## Copper activity from zinc pressures: is there a minimal model that checks Darken's integral?

**Question.** I am modelling a molten Cu–Zn alloy at 1400 K. The zinc pressure over the melt gives me the zinc activity at each composition, but I need the copper activity. I have seen the substitution $\alpha_2=\ln\gamma_2/(1-x_2)^2$ followed by an integral over $x_1$. Where does the extra term $-x_1x_2\alpha_2$ come from, what sign does the integral have, and is there a small model in which everything can be solved in closed form?

---

**Answer.** Two-atom cells are enough. They give both activities in closed form and an $\alpha_2$ that varies with composition, so both terms of the formula are put to the test.

### Conventions and the general statement

Let 1 = Cu and 2 = Zn, with $x_1+x_2=1$ and $a_i=\gamma_i x_i$. The standard states are the pure liquids at the same temperature. I take the vapour as ideal, with zinc present as single atoms, and the liquid's chemical potentials as independent of pressure. Then $a_2=p_2/p_2^\circ$, where $p_2^\circ$ is the zinc pressure over pure liquid zinc.

For one homogeneous liquid at constant temperature, the Gibbs–Duhem equation reads

$$x_1\,d\ln\gamma_1+x_2\,d\ln\gamma_2=0 .$$

Since $x_2/x_1=1/x_1-1$ has the derivative $-1/x_1^2$,

$$d\left[\ln\gamma_1+\frac{x_2}{x_1}\ln\gamma_2\right]=-\frac{\ln\gamma_2}{x_1^2}\,dx_1=-\alpha_2\,dx_1 .$$

The second term in the bracket is $x_1x_2\alpha_2$. If $\ln\gamma_2$ stays finite at $x_1=1$, the bracket vanishes there, and integration from pure copper gives

$$\boxed{\ln\gamma_1=-x_1x_2\alpha_2-\int_1^{x_1}\alpha_2\,dx_1'=-x_1x_2\alpha_2+\int_{x_1}^{1}\alpha_2\,dx_1'}$$

So the copper activity at $x_1$ requires zinc data from that composition up to pure copper.

What happens at the zinc-rich end? Suppose $\ln\gamma_1$ has a finite limit and its slope tends to a finite $b$ as $x_1\to0$. Gibbs–Duhem then gives $\ln\gamma_2\simeq-bx_1^2/2$, so $\alpha_2\to-b/2$ and the boundary term vanishes:

$$\ln\gamma_1^\infty=\int_0^1\alpha_2\,dx_1 .$$

At the copper-rich end, $\alpha_2\to\ln\gamma_2^\infty$. Under these premises the integrand is finite at both ends.

### The smallest model: two atoms per cell

Divide the liquid into independent two-site cells that exchange atoms. The cell types are 11, 22, 12 and 21, and they mix ideally. A mixed cell lies an energy $\varepsilon$ below the mean of the two pure cells. I use an assumed $\varepsilon=$ 0.15 eV; the numbers below therefore belong to the model, not to real Cu–Zn. Define

$$K=e^{\varepsilon/k_BT}=3.47.$$

At equilibrium, the chemical potential of a cell is the sum of those of its atoms. The cell fractions are therefore

$$f_{11}=a_1^2,\qquad f_{22}=a_2^2,\qquad f_{12}=f_{21}=m=Ka_1a_2 .$$

They add up to one:

$$a_1^2+2Ka_1a_2+a_2^2=1 .$$

Counting atoms gives $x_1=a_1^2+m$ and $x_2=a_2^2+m$. Differentiating the sum above gives $x_1\,d\ln a_1+x_2\,d\ln a_2=0$. Because $x_1\,d\ln x_1+x_2\,d\ln x_2=dx_1+dx_2=0$, the same relation holds for the $\gamma_i$. The model thus obeys Gibbs–Duhem identically.

### Closed-form solution

Eliminating the activities gives $m^2=K^2(x_1-m)(x_2-m)$. With

$$q=1-K^{-2},\qquad s=\sqrt{1-4qx_1x_2},$$

the root that vanishes for either pure liquid is $m=2x_1x_2/(1+s)$. Insert it into $\gamma_2^2=(x_2-m)/x_2^2$ and use $1-s=4qx_1x_2/(1+s)$:

$$\gamma_2^2=1-\frac{4qx_1^2}{(1+s)^2},\qquad
\gamma_1^2=1-\frac{4qx_2^2}{(1+s)^2}.$$

The function to integrate is therefore

$$\alpha_2=\frac{1}{2x_1^2}\ln\left[1-\frac{4qx_1^2}{(1+s)^2}\right].$$

Its end values are

- $x_1\to0$: $\alpha_2\to-q/2=$ −0.458
- $x_1\to1$: $\alpha_2\to-\ln K=$ −1.24

### Putting the formula to the test

Now pretend that only the zinc pressures are known. The first four columns below use zinc data alone. The fifth applies the boxed formula, with the integral done numerically. The sixth comes directly from the closed form for $\gamma_1$.

| $x_1$ | $p_2/p_2^\circ$ | $\alpha_2$ | $\int_{x_1}^1\alpha_2\,dx_1'$ | $\ln\gamma_1$, integral | $\ln\gamma_1$, closed form | $a_1$ |
|---|---|---|---|---|---|---|
| 1/4 | 0.714 | −0.792 | −1.09 | −0.945 | −0.945 | 0.0972 |
| 1/2 | 0.335 | −1.61 | −0.804 | −0.402 | −0.402 | 0.335 |
| 3/4 | 0.0972 | −1.68 | −0.364 | −0.0495 | −0.0495 | 0.714 |

The middle row can be done by hand. At $x_1=1/2$, $s=1/K$ and

$$\ln\gamma_1=\ln\gamma_2=g=\frac12\ln\frac{2}{K+1}.$$

Hence $\alpha_2=4g$, and the boundary term is $-g$. The bracket in the general derivation gives $2g$ for the integral. Their sum is $g$, as required. Dropping the boundary term would double $\ln\gamma_1$ here; reversing the sign of the integral would give $-3g$.

For copper at infinite dilution in zinc, the closed form gives $\gamma_1^\infty=1/K$. The integral must therefore satisfy

$$\int_0^1\alpha_2\,dx_1=-\ln K .$$

Numerical integration gives −1.24, hence $\gamma_1^\infty=$ 0.288.

### Why the whole curve matters

The two end values do not determine the integral. A straight line between them would give −0.851, instead of −1.24. At the midpoint $\alpha_2$ is −1.61, below both end values, and the straight line misses this dip.

The cell model's $\alpha_2$ is compared with the straight line between its end values, as a function of $x_1$ at 1400 K and $\varepsilon=$ 0.15 eV. Between the ends the model curve lies below the line, and the area between the two is the error that the straight line makes in the integral.

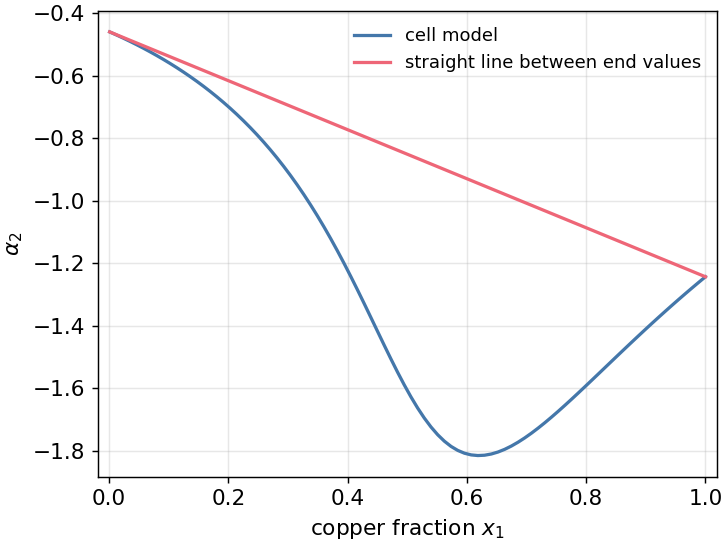

For weak mixing energy, expansion to first order in $\varepsilon/k_BT$ gives $\alpha_2=-\varepsilon/k_BT$ at every composition. The boxed formula then reduces to

$$\ln\gamma_1=-\frac{\varepsilon}{k_BT}x_2^2,$$

which is the regular-solution form. At finite $\varepsilon$, the cell model has a composition-dependent $\alpha_2$, and the same formula still recovers its copper activity.